# Response of the close-packing bound on growth per cycle

## Premises and bound

The amide $\mathrm{HfL}_n$, with $\mathrm{L=N(CH_3)_2}$ and $n=4$, exchanges ligands on hydroxylated hafnia:

$$x\,\mathrm{OH(surf)}+\mathrm{HfL}_n\rightarrow \mathrm{O}_x\mathrm{HfL}_{n-x}\mathrm{(surf)}+x\,\mathrm{HL(g)}.$$

- $x$ is the mean number of ligands lost per adsorbed Hf by the end of the precursor pulse, with $1\le x<n$.
- Retained ligands are hard discs of diameter $d$ in one unbounded plane.
- A water pulse then removes them, restores the hydroxyls and turns each Hf into an oxide unit of volume $v$.

By Thue's theorem the densest disc packing is hexagonal, with one disc per rhombus of area $\sqrt3\,d^2/2$. The ligand density thus cannot exceed $\sigma=2/(\sqrt3\,d^2)$. An uptake of $N_M$ metal atoms per area retains $(n-x)N_M$ ligands per area, so

$$N_M\le N^*=\frac{\sigma}{n-x}=\frac{2}{\sqrt3\,d^2(n-x)}.\tag{1}$$

The growth per cycle is $g=vN_M\le vN^*$.

## Question

Take a model with assumed $d=$ 0.5 nm, $x=$ 2 and $v=$ 0.036 nm³. Then $\sigma=$ 4.62 nm⁻². Reaching the bound consumes a hydroxyl density $s_0=xN^*$, here equal to $\sigma$. How does the bound respond to each change?

- **A.** $d$ grows by 10 %.
- **B.** $x$ rises to 3.
- **C.** $x$ falls to 1.
- **D.** The hydroxyl density is cut to $s=s_0/2$, with $x$ fixed.
- **E.** The same cut is made, with $x$ free to adjust.

In A–C hydroxyls are in excess.

## Reasoning

To first order, (1) gives

$$\frac{\Delta N^*}{N^*}\simeq-2\,\frac{\Delta d}{d}+\frac{\Delta x}{n-x}.\tag{2}$$

**A.** Each ligand covers more area. The bound falls by about twice the relative change in $d$.

**B.** Each Hf keeps one ligand instead of two. The bound doubles.

**C.** Each Hf keeps three ligands instead of two. The bound falls by a third.

**D.** Half as many hydroxyls anchor half as many Hf atoms, leaving half the ligand capacity unused.

**E.** Spending fewer hydroxyls per Hf fills that spare capacity. The loss should be smaller than in D.

## Calculation

For A–C, with primes marking changed values,

$$\frac{N^{*\prime}}{N^*}=\left(\frac{d}{d'}\right)^2\frac{n-x}{n-x'}.$$

For D and E two constraints apply:

$$xN_M\le s,\qquad (n-x)N_M\le\sigma.$$

In D the first is tighter, so $N_M\le s/x$. In E, adding them eliminates $x$:

$$N_M\le\frac{\sigma+s}{n},\qquad\text{with equality at } x=\frac{ns}{\sigma+s}.\tag{3}$$

This $x$ satisfies $x\ge1$ when $s\ge\sigma/(n-1)$, as holds here.

How much of the loss from the hydroxyl cut can a change in $x$ recover? The plot shows the two constraints against $x$ for $n=4$ and $\sigma=$ 4.62 nm⁻², with $s$ held at the reference value $s_0$ or at half of it; $N_M$ can exceed neither the rising packing curve nor the falling hydroxyl curve, so the bound is highest where they cross. Halving $s$ at $x=$ 2 lowers the bound from 2.31 to 1.15 nm⁻² (D), and moving to the new crossing at $x=$ 1.33 raises it to 1.73 nm⁻² (E), recovering half the loss.

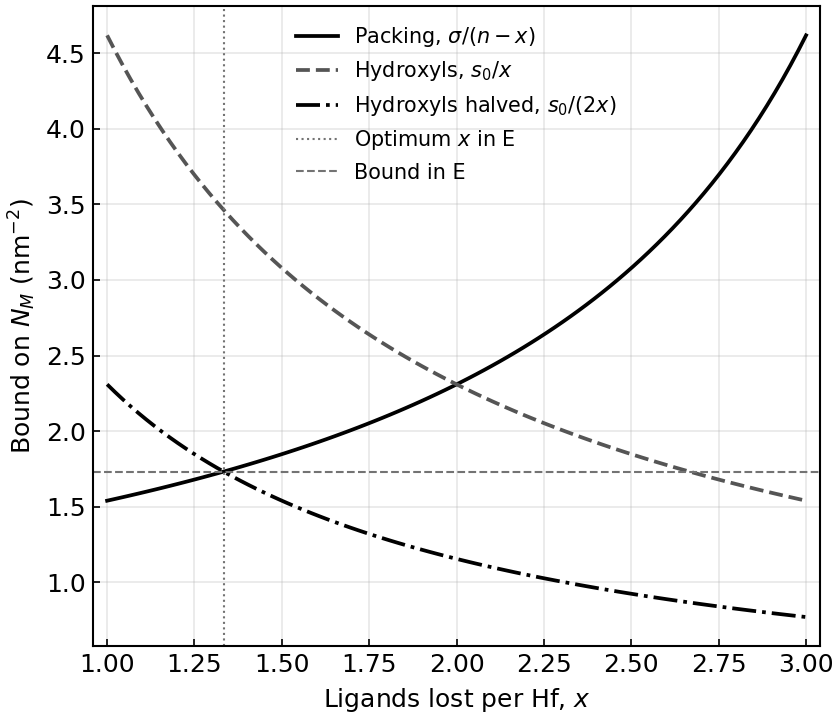

| Case | $x$ | Bound on $N_M$ (nm⁻²) | Bound on $g$ (nm) | Change (%) | Estimate (2) (%) |
|---|---|---|---|---|---|
| Reference | 2 | 2.31 | 0.0831 | – | – |
| A | 2 | 1.91 | 0.0687 | −17.4 | −20 |
| B | 3 | 4.62 | 0.166 | +100 | +50 |
| C | 1 | 1.54 | 0.0554 | −33.3 | −50 |
| D | 2 | 1.15 | 0.0416 | −50 | – |
| E | 1.33 | 1.73 | 0.0624 | −25 | – |

## Consequences

The second derivatives of $N^*$ in $d$ and $x$, $6N^*/d^2$ and $2N^*/(n-x)^2$, are positive. Estimate (2) therefore overstates the losses in A and C and understates the gain in B.

Further exchange cancels change A when $x'=n-(n-x)(d/d')^2=$ 2.35.

If the saturated layer keeps a fixed fraction $\phi$ of the density $\sigma$, then $N_M=\phi N^*$. The percentage changes in A–C then apply to the model's growth per cycle itself.